# KPZ exponents of a resist edge dissolving along its normal

A resist edge that recedes along its local normal, is smoothed by curvature and is driven by noise of short range in space and time obeys the Kardar–Parisi–Zhang (KPZ) equation at small slopes. Its roughness exponent $\alpha$, dynamic exponent $z$ and growth exponent $\beta$ are

$$\alpha=\tfrac12,\qquad z=\tfrac32,\qquad \beta=\tfrac13 .$$

Route A obtains $\alpha$ first, from the stationary distribution of the edge. Route B obtains $\beta$ first, from the moments of the exponentiated height. Both need noise that is independent of the position of the front, and for a slow front in a resist with frozen disorder this requirement sets a lower bound on the dissolution rate.

## The equation of the edge

### Geometry and conventions

The edge is a single-valued curve $x=h(y,t)$, with $y$ running along the resist line. Developer fills $x<h$ and resist fills $x>h$, so dissolution increases $h$. Subscripts $y$ and $t$ denote derivatives. We take the speed along the normal to be

$$v_n=R+\nu\kappa+\eta,\qquad \kappa=\frac{h_{yy}}{(1+h_y^2)^{3/2}} .$$

The mean rate $R>0$ is the same at every position and for every orientation, and the law is taken as linear for either sign of $v_n$. The coefficient $\nu>0$ has the dimension of a diffusivity. A resist tip that points into the developer is a minimum of $h$, has $\kappa>0$ and dissolves faster, so the curvature term smooths the edge. The noise $\eta$ is Gaussian with zero mean, and on scales larger than its range we write

$$\langle\eta(y,t)\,\eta(y',t')\rangle=2D\,\delta(y-y')\,\delta(t-t'). \tag{1}$$

The unit normal has the $(x,y)$ components $(1,-h_y)/\sqrt{1+h_y^2}$. A point of the edge followed at fixed $y$ has velocity $(h_t,0)$, whose projection on the normal must equal $v_n$. Hence

$$h_t=(R+\eta)\sqrt{1+h_y^2}+\frac{\nu\,h_{yy}}{1+h_y^2}.$$

We assume $h_y^2\ll1$, expand $R\sqrt{1+h_y^2}$ to second order in the slope, and drop the slope corrections to the smoothing and noise terms. In the moving frame, $u=h-Rt$, this gives the KPZ equation

$$u_t=\nu\,u_{yy}+\frac R2\,u_y^2+\eta. \tag{2}$$

The coefficient of the nonlinearity is thus fixed by the dissolution rate: a tilted segment that moves at $R$ along its normal advances faster than $R$ along $x$.

### Definition of the exponents

Let an infinite edge start flat. Let $w(t)$ be the standard deviation of $u$ at one point and $\xi(t)$ the correlation length along the edge. For a periodic edge of length $L$, let $W(L)$ be the stationary root-mean-square deviation from the spatial mean. The exponents are defined by

$$w\propto t^{\beta},\qquad \xi\propto t^{1/z},\qquad W\propto L^{\alpha}.$$

We assume scaling with a single length: sections shorter than $\xi$ have reached their stationary roughness, and longer wavelengths are still undeveloped. Then

$$w\propto\xi^{\alpha},\qquad \beta=\alpha/z. \tag{3}$$

### The scales at which the nonlinearity matters

Define the length $A=D/\nu$. Without the nonlinear term, a Fourier mode of wavenumber $k$ relaxes at the rate $\nu k^2$, and a flat start gives

$$w^2=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{A}{k^2}\left(1-e^{-2\nu k^2t}\right)=A\sqrt{\frac{2\nu t}{\pi}} .$$

The linear equation therefore has $\beta=1/4$ and, since $\xi\sim\sqrt{\nu t}$, $z=2$. Here and below, $\sim$ means equality up to a numerical factor.

Measuring $u$ in units of $\nu/R$, and $y$ and $t$ in units of

$$y_\times=\frac{\nu^2}{R^2A},\qquad t_\times=\frac{\nu^3}{R^4A^2}, \tag{4}$$

turns Eqs. (1) and (2) into the same equations with $\nu=R=D=1$. On the linear solution, the ratio of the nonlinear term to the smoothing term at the scale $\xi$ is of order $Rw/\nu\sim(t/t_\times)^{1/4}$. The two routes concern the opposite regime from the linear one, $t\gg t_\times$ and lengths much larger than $y_\times$.

## Route A: stationary distribution and tilt symmetry

### A1. The Fokker–Planck equation

Take a periodic edge and write $u=\sum_k\hat u_k e^{iky}$, with $k=2\pi m/L$ and integer $m$. Keep the modes with $|k|\le\Lambda$, where the cutoff $\Lambda$ goes to infinity at the end. Equation (2) becomes

$$\frac{d\hat u_k}{dt}=-\nu k^2\hat u_k+N_k+\hat\eta_k,\qquad N_k=-\frac R2\sum_q q\,(k-q)\,\hat u_q\,\hat u_{k-q},$$

with $\langle\hat\eta_k(t)\,\hat\eta_{k'}(t')\rangle=(2D/L)\,\delta_{k,-k'}\,\delta(t-t')$. The mean position $\hat u_0$ does not enter any right-hand side, so we leave it out. Treating $\hat u_k$ and its conjugate $\hat u_{-k}$ as independent variables, the probability density $P$ of the remaining modes obeys

$$\frac{\partial P}{\partial t}=\sum_{k\ne0}\frac{\partial}{\partial\hat u_k}\left[\left(\nu k^2\hat u_k-N_k\right)P+\frac DL\,\frac{\partial P}{\partial\hat u_{-k}}\right]. \tag{5}$$

### A2. The stationary solution

Consider the Gaussian density

$$P_s\propto\exp\left(-\frac1{2A}\int_0^L u_y^2\,dy\right)=\exp\left(-\frac{L}{2A}\sum_k k^2\,\hat u_k\hat u_{-k}\right). \tag{6}$$

The variable $\hat u_{-k}$ occurs in two terms of the sum, so $\partial P_s/\partial\hat u_{-k}=-(L/A)\,k^2\hat u_kP_s$. Because $D/A=\nu$, the smoothing and noise terms in Eq. (5) cancel mode by mode. What remains is

$$-P_s\sum_k\frac{\partial N_k}{\partial\hat u_k}-P_s\sum_kN_k\,\frac{\partial\ln P_s}{\partial\hat u_k}.$$

In the first sum, $N_k$ contains $\hat u_k$ through the terms $q=k$ and $q=0$. Both carry the factor $q(k-q)=0$, so this sum vanishes.

The second sum can be written in real space by Parseval's theorem. The cutoff on $N_k$ has no effect here, because $u_{yy}$ consists of retained modes:

$$\sum_kN_k\,\frac{\partial\ln P_s}{\partial\hat u_k}=\frac{R}{2A}\int_0^Lu_{yy}\,u_y^2\,dy=\frac{R}{6A}\int_0^L\frac{\partial}{\partial y}\left(u_y^3\right)dy=0 .$$

The last equality follows from periodicity. Thus $P_s$ is stationary for every value of $R$. Noise acts on every retained mode, so the uniqueness theorem for nondegenerate diffusions makes $P_s$ the stationary state.

### A3. The roughness exponent

Equation (6) gives the spectrum $\langle|\hat u_k|^2\rangle=A/(Lk^2)$. For $\Lambda\to\infty$, the sum $\sum_{m\ge1}m^{-2}=\pi^2/6$ yields

$$W^2=\sum_{k\ne0}\frac{A}{Lk^2}=\frac{AL}{12}. \tag{7}$$

For two points a distance $r$ apart, with $0\le r\le L$, the same spectrum gives

$$\left\langle[u(y+r)-u(y)]^2\right\rangle=\sum_{k\ne0}\frac{2A\,(1-\cos kr)}{Lk^2}=A\,r\left(1-\frac rL\right). \tag{8}$$

The second equality is the Fourier series of the parabola on its right. Equation (7), and Eq. (8) for $r\ll L$, describe a roughness that grows as the square root of length, so $\alpha=1/2$.

### A4. The tilt symmetry

On an infinite edge, take any solution $u$ and a constant slope $\theta$, and define

$$u'(y,t)=u(y+R\theta t,\,t)+\theta y+\tfrac12R\theta^2t .$$

Its time derivative is $u_t+R\theta u_y+R\theta^2/2$. Its nonlinear term is

$$\tfrac12R\,(u_y+\theta)^2=\tfrac12Ru_y^2+R\theta u_y+\tfrac12R\theta^2 ,$$

and its second derivative is $u_{yy}$. The extra terms on the two sides match, so $u'$ solves Eq. (2) with the noise $\eta(y+R\theta t,t)$.

The covariance of the shifted noise contains $\delta\big(y-y'+R\theta(t-t')\big)\,\delta(t-t')$, which equals the product of delta functions in Eq. (1). A tilted edge therefore has the same statistics as an untilted one, with the roughness pattern drifting sideways at the velocity $-R\theta$. The construction applies to the whole solution, so the drift coefficient is $R$ on every length scale.

### A5. The dynamic and growth exponents

Subtract the mean advance and form the rescaled edge $b^{-\alpha}u(by,b^zt)$, with a scale factor $b>1$. A slope $\theta$ of the rescaled edge is a slope $b^{\alpha-1}\theta$ of the original one. In a rescaled time $t$, the pattern drifts by $R\,b^{\alpha-1}\theta\,b^zt$ in original units, and dividing by $b$ converts this distance to rescaled units. The rescaled edge thus has the drift coefficient

$$R_b=R\,b^{\alpha+z-2}.$$

**Premise A.** As $b\to\infty$, the statistics of the rescaled edge approach a limit in which a tilt moves the pattern at a finite, nonzero speed.

Under this premise $R_b$ can neither diverge nor vanish, so $\alpha+z=2$. With $\alpha=1/2$ and Eq. (3),

$$z=\tfrac32,\qquad \beta=\frac{\alpha}{z}=\tfrac13 .$$

The same relations give the dependence on the parameters. By Eq. (8), a section of length $\xi\ll L$ has a typical slope $\sqrt{A/\xi}$. Its drift carries it over its own length when $R\sqrt{A/\xi}\;t\sim\xi$, so

$$\xi\sim\left(AR^2t^2\right)^{1/3},\qquad w\sim\sqrt{A\xi}\sim\left(A^2Rt\right)^{1/3}. \tag{9}$$

## Route B: moments of the exponentiated height

### B1. A linear equation

On an infinite edge, apply the Cole–Hopf transformation

$$Z=e^{u/\ell},\qquad \ell=\frac{2\nu}{R}.$$

Then $Z_t=Zu_t/\ell$ and $\nu Z_{yy}=(Z/\ell)\left(\nu u_{yy}+\nu u_y^2/\ell\right)$. Since $\nu/\ell=R/2$, Eq. (2) becomes

$$Z_t=\nu Z_{yy}+\frac{\eta}{\ell}\,Z. \tag{10}$$

This equation is linear in $Z$, and the flat start is $Z(y,0)=1$.

### B2. A closed equation for each moment

Define $\Psi_n(y_1,\dots,y_n,t)=\langle Z(y_1,t)\cdots Z(y_n,t)\rangle$, and give the spatial delta function in Eq. (1) a small width. During a step $dt$, the noise multiplies $Z(y_i)$ by $e^{B_i/\ell}$, where $B_i$ is the noise at $y_i$ integrated over the step. These increments are independent of the earlier history and have $\langle B_iB_j\rangle=2D\,\delta(y_i-y_j)\,dt$. Their Gaussian average multiplies $\Psi_n$ by

$$\exp\left[\frac{D\,dt}{\ell^2}\sum_{i,j}\delta(y_i-y_j)\right].$$

The $n$ terms with $i=j$ amount to a constant velocity added to $u$, which we absorb into the moving frame. Each remaining pair appears twice. Adding the diffusion term and letting the width go to zero gives

$$\frac{\partial\Psi_n}{\partial t}=\nu\left[\sum_{i=1}^n\frac{\partial^2}{\partial y_i^2}+2c\sum_{i<j}\delta(y_i-y_j)\right]\Psi_n,\qquad c=\frac{A}{\ell^2}. \tag{11}$$

The operator on the right is self-adjoint, and its largest eigenvalue $\gamma_n$ sets the growth of $\Psi_n$ at long times.

### B3. The largest eigenvalue

Consider the function

$$\psi_n=\exp\left(-\frac c2\sum_{i<j}|y_i-y_j|\right).$$

For one pair with separation $r=y_j-y_i$, the second derivatives in Eq. (11) contain $2\,\partial^2/\partial r^2$. Across $r=0$, the derivative $\partial\psi_n/\partial r$ jumps by $-c\psi_n$. This jump produces the term $-2c\,\delta(r)\psi_n$, which cancels the pair term in Eq. (11).

Away from coincidences, label the coordinates so that $y_1<\dots<y_n$. The coordinate $y_j$ lies above $j-1$ others and below $n-j$ others, so

$$\sum_{i<j}|y_i-y_j|=\sum_{j=1}^n(2j-n-1)\,y_j .$$

Each second derivative then supplies a constant factor, and $\psi_n$ is an eigenfunction with the eigenvalue

$$\gamma_n=\frac{\nu c^2}{4}\sum_{j=1}^n(2j-n-1)^2=\frac{\nu c^2}{12}\,n\,(n^2-1). \tag{12}$$

The function $\psi_n$ is positive and is normalizable in the relative coordinates. By the Perron–Frobenius theorem for Schrödinger operators, it belongs to the largest eigenvalue. The initial condition $\Psi_n=1$ is translation invariant and has a finite, positive overlap with $\psi_n$ in the relative coordinates. Setting all $y_i$ equal therefore gives, to leading order at long times,

$$\ln\left\langle e^{nu/\ell}\right\rangle\simeq\gamma_nt .$$

### B4. The growth exponent

The part of $\gamma_n$ that is linear in $n$ is another constant velocity. Remove it by defining $U=u+\nu c^2\ell\,t/12$, and put $s=n/\ell$. Then

$$\ln\left\langle e^{sU}\right\rangle\simeq\frac{K\,t\,s^3}{12},\qquad K=\nu c^2\ell^3=\frac{A^2R}{2}. \tag{13}$$

**Premise B1.** Equation (13), derived for integer $n$, holds for every real $s>0$.

The right-hand side is differentiable and convex for $s>0$, so the Gärtner–Ellis theorem gives the probability of a large advance $X>0$, of order $t$, as a Legendre transform:

$$-\ln\mathrm{Prob}(U>X)\simeq\max_{s>0}\left(sX-\frac{Kts^3}{12}\right).$$

The maximum lies at $s=2\sqrt{X/(Kt)}$, where the cubic term equals $sX/3$. Hence

$$-\ln\mathrm{Prob}(U>X)\simeq\frac43\left[\frac{X}{(Kt)^{1/3}}\right]^{3/2}. \tag{14}$$

**Premise B2.** At long times, $U/w(t)$ has a time-independent distribution whose upper tail joins Eq. (14), with no further scale in between.

Under this premise the tail probability is a function of $X/w$. Equation (14) is a function of $X/(Kt)^{1/3}$, and the two agree at all long times if their scales are proportional:

$$w\sim(Kt)^{1/3},\qquad \beta=\tfrac13 .$$

### B5. The dynamic and roughness exponents

Because Eq. (10) is linear, the flat start is a superposition of point starts:

$$Z(y,t)=\int Z(y,t\,|\,y')\,dy',\qquad Z(y,0\,|\,y')=\delta(y-y').$$

The $n$th moment of $Z(y,t\,|\,y')$ obeys Eq. (11), with all $n$ coordinates starting at $y'$ and ending at $y$. Introduce their mean $Y=\sum_iy_i/n$. The sum of second derivatives splits into $n^{-1}\partial^2/\partial Y^2$ and a part in the relative coordinates, and the pair terms do not contain $Y$.

The mean coordinate therefore diffuses freely with diffusivity $\nu/n$. The moment equals $\exp[-n(y-y')^2/(4\nu t)]$ times a function of time that grows at the rate $\gamma_n$. This Gaussian is the $n$th power of a nonrandom factor, which can be taken out of $Z(y,t\,|\,y')$. Using $\ell/(4\nu)=1/(2R)$,

$$\ell\ln Z(y,t\,|\,y')=-\frac{(y-y')^2}{2Rt}+\Phi. \tag{15}$$

The moments of $e^{\Phi/\ell}$ are independent of $y-y'$ and grow at the rates $\gamma_n$. Premises B1 and B2, applied to the random term $\Phi$, give it a spread of order $(Kt)^{1/3}$. A starting point at a distance $|y-y'|$ competes in the superposition as long as a fluctuation of $\Phi$ can make up for the parabolic loss in Eq. (15).

**Premise B3.** The correlation length is the range of starting points that compete in this way, so that two points of the edge are correlated when their ranges overlap.

Setting $\xi^2/(2Rt)=(Kt)^{1/3}$ gives

$$\xi=\left(2AR^2t^2\right)^{1/3},\qquad (Kt)^{2/3}=\tfrac12A\,\xi. \tag{16}$$

The first relation gives $z=3/2$. The second says $w^2\sim A\xi$, so Eq. (3) gives $\alpha=1/2$. Route B thus reproduces the exponents and the parameter combinations of Eq. (9) without using the stationary distribution.

## What each route assumes

### Shared premises

1. The edge is a single-valued curve with one lateral coordinate and small slopes.
2. The mean rate is uniform and isotropic, and the smoothing coefficient is positive and constant.
3. The noise is Gaussian, independent of $u$, and uncorrelated in $y$ and $t$ on the scales considered.
4. The growing edge has a single correlation length, with $t\gg t_\times$ and $\xi$ much smaller than the length of the edge.

### Separate premises

| | Route A | Route B |
|---|---|---|
| Object computed | Stationary distribution | Growth rates of moments |
| Geometry | Periodic edge, then an infinite edge for the tilt | Infinite edge with a flat start |
| Obtained without a scaling premise | Eqs. (6) to (8), hence $\alpha$; the tilt symmetry | Eq. (12) for integer $n$ |
| Added premises | A finite, nonzero drift coefficient in the scaling limit | Continuation to real $s$; matching of the tail; identification of $\xi$ |
| Where one dimension enters | $u_{yy}u_y^2$ is a total derivative | The coordinates can be ordered |
| Where noise uncorrelated in time enters | Eq. (5); invariance of the shifted noise | Closure of Eq. (11) |
| Order of results | $\alpha$, $z$, $\beta$ | $\beta$, $z$, $\alpha$ |

Route A fixes the numerical factor in the stationary width, Eq. (7), and Route B fixes the one in the upper tail, Eq. (14). Both leave the numerical factor in $w(t)$ undetermined.

### The noise premise near the dissolution threshold

Let the randomness be quenched, that is, frozen into the resist before development. The local rate is then $R+\rho(x,y)$, where we take $\rho$ to be a Gaussian field with zero mean and covariance

$$\langle\rho(x,y)\,\rho(0,0)\rangle=\sigma^2e^{-\pi(x^2+y^2)/a^2}.$$

Here $\sigma$ is the standard deviation of the rate and $a$ is its correlation length. We model the approach to the dissolution threshold as $R\to0$ at fixed $\nu$, $\sigma$ and $a$.

The front now feels the noise $\eta=\rho(Rt+u,y)$, which depends on $u$ and violates the third shared premise. In Route A, Eq. (5) is lost, because a segment that lingers keeps reading the same value of $\rho$. In Route B, the noise in Eq. (10) becomes $\rho(Rt+\ell\ln Z,y)$, so the equation is no longer linear and the moments do not close.

The premise is restored if $\rho(Rt+u,y)$ can be replaced by $\rho(Rt,y)$. That noise has range $a$ along the edge and correlation time $a/R$. Integrating its covariance over both separations gives $2D=\sigma^2a^2/R$, and Eq. (4) becomes

$$A=\frac{\sigma^2a^2}{2\nu R},\qquad y_\times=\frac{2\nu^3}{\sigma^2a^2R},\qquad t_\times=\frac{4\nu^5}{\sigma^4a^4R^2}. \tag{17}$$

Using Eq. (1) at these scales requires $y_\times\gg a$ and $t_\times\gg a/R$.

To test the replacement, we compute the mean of the first term it drops, $\delta v=\langle u\,\partial\rho/\partial x\rangle$. To first order in $\rho$, long after the start,

$$u(y,t)=\int_0^\infty d\tau\int dy'\,\frac{e^{-(y-y')^2/(4\nu\tau)}}{\sqrt{4\pi\nu\tau}}\;\rho\big(R(t-\tau),y'\big).$$

The $x$ derivative of the covariance at the separation $R\tau$ supplies the factor $-2\pi R\tau/a^2$. The Gaussian integral over $y'$ supplies $(1+4\pi\nu\tau/a^2)^{-1/2}$. The result is negative, so frozen disorder exerts a drag on the front. With $p=R\tau/a$, the drag relative to the mean rate is

$$\varepsilon=-\frac{\delta v}{R}=\frac{2\pi\sigma^2}{R^2}\int_0^\infty\frac{p\,e^{-\pi p^2}\,dp}{\sqrt{1+4\pi\nu p/(Ra)}}. \tag{18}$$

Dropping the 1 under the root gives an upper bound, which $\varepsilon$ approaches for $Ra\ll\nu$. With $\int_0^\infty p^{1/2}e^{-\pi p^2}dp=\Gamma(3/4)/(2\pi^{3/4})$, where $\Gamma$ is the gamma function,

$$\varepsilon<\left(\frac{R_q}{R}\right)^{3/2},\qquad R_q=\left[\frac{\Gamma(3/4)}{2\pi^{1/4}}\right]^{2/3}\left(\frac{\sigma^4a}{\nu}\right)^{1/3}. \tag{19}$$

We take $\varepsilon\ll1$ as the condition for treating frozen disorder as noise in time, and $R\gg R_q$ is sufficient for it. When $\varepsilon$ reaches 1, the first dropped term cancels the whole mean rate. The expansion then no longer supports Eq. (1), and neither route determines the exponents.

### A model edge

Take a model resist with the assumed parameters $\nu$ = 10 nm²/s, $\sigma$ = 1 nm/s and $a$ = 4 nm. Equation (19) gives $R_q$ = 0.439 nm/s. The table lists the model's values from Eqs. (17) and (18). 

| $R$ (nm/s) | $\varepsilon$ | $A/a$ | $y_\times$ (nm) | $t_\times$ (s) |
|---|---|---|---|---|
| 5 | 0.021 | 0.040 | 25 | 62.5 |
| 2 | 0.092 | 0.10 | 62.5 | 391 |
| 1 | 0.27 | 0.20 | 125 | 1560 |

A development time of 30 s is shorter than $t_\times$ in every row, so the model edge has not reached the KPZ regime by then. At $R$ = 0.25 nm/s, which is below $R_q$, Eq. (18) gives $\varepsilon$ = 2.3, and the noise premise fails.

The relative drag rises steadily as the rate falls, approaches its upper bound $(R_q/R)^{3/2}$ and reaches $\varepsilon=1$ just below $R_q$ = 0.439 nm/s. The curves show Eq. (18) and the bound of Eq. (19) against $R$ on logarithmic axes, for $\nu$ = 10 nm²/s, $\sigma$ = 1 nm/s and $a$ = 4 nm. They separate appreciably only at high rates, where the drag is already small, so the bound is a good guide to where the noise premise fails.

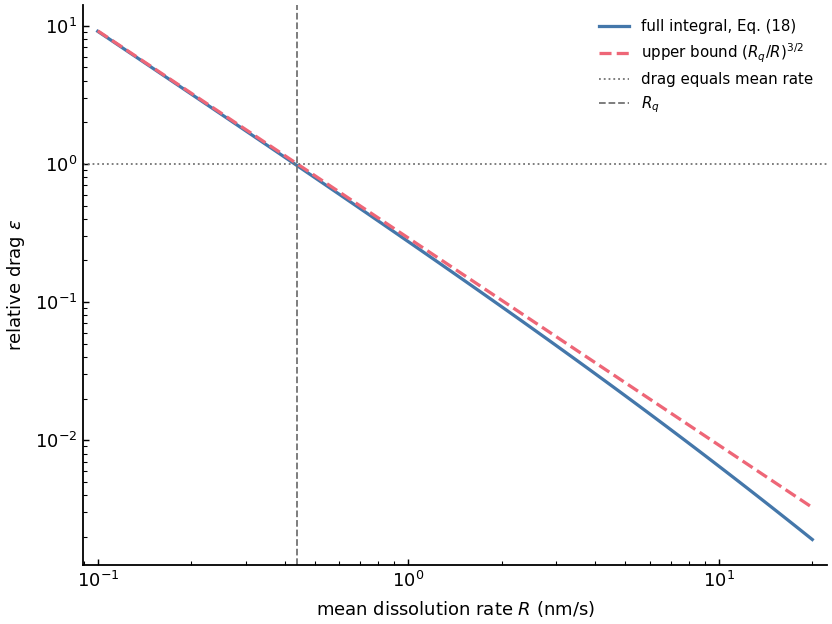

Lowering the rate toward threshold therefore restricts the result in two ways. The time needed to reach the exponents $1/2$, $3/2$ and $1/3$ grows as $R^{-2}$, and the relative drag from frozen disorder, Eq. (18), grows until it removes the noise premise of both routes.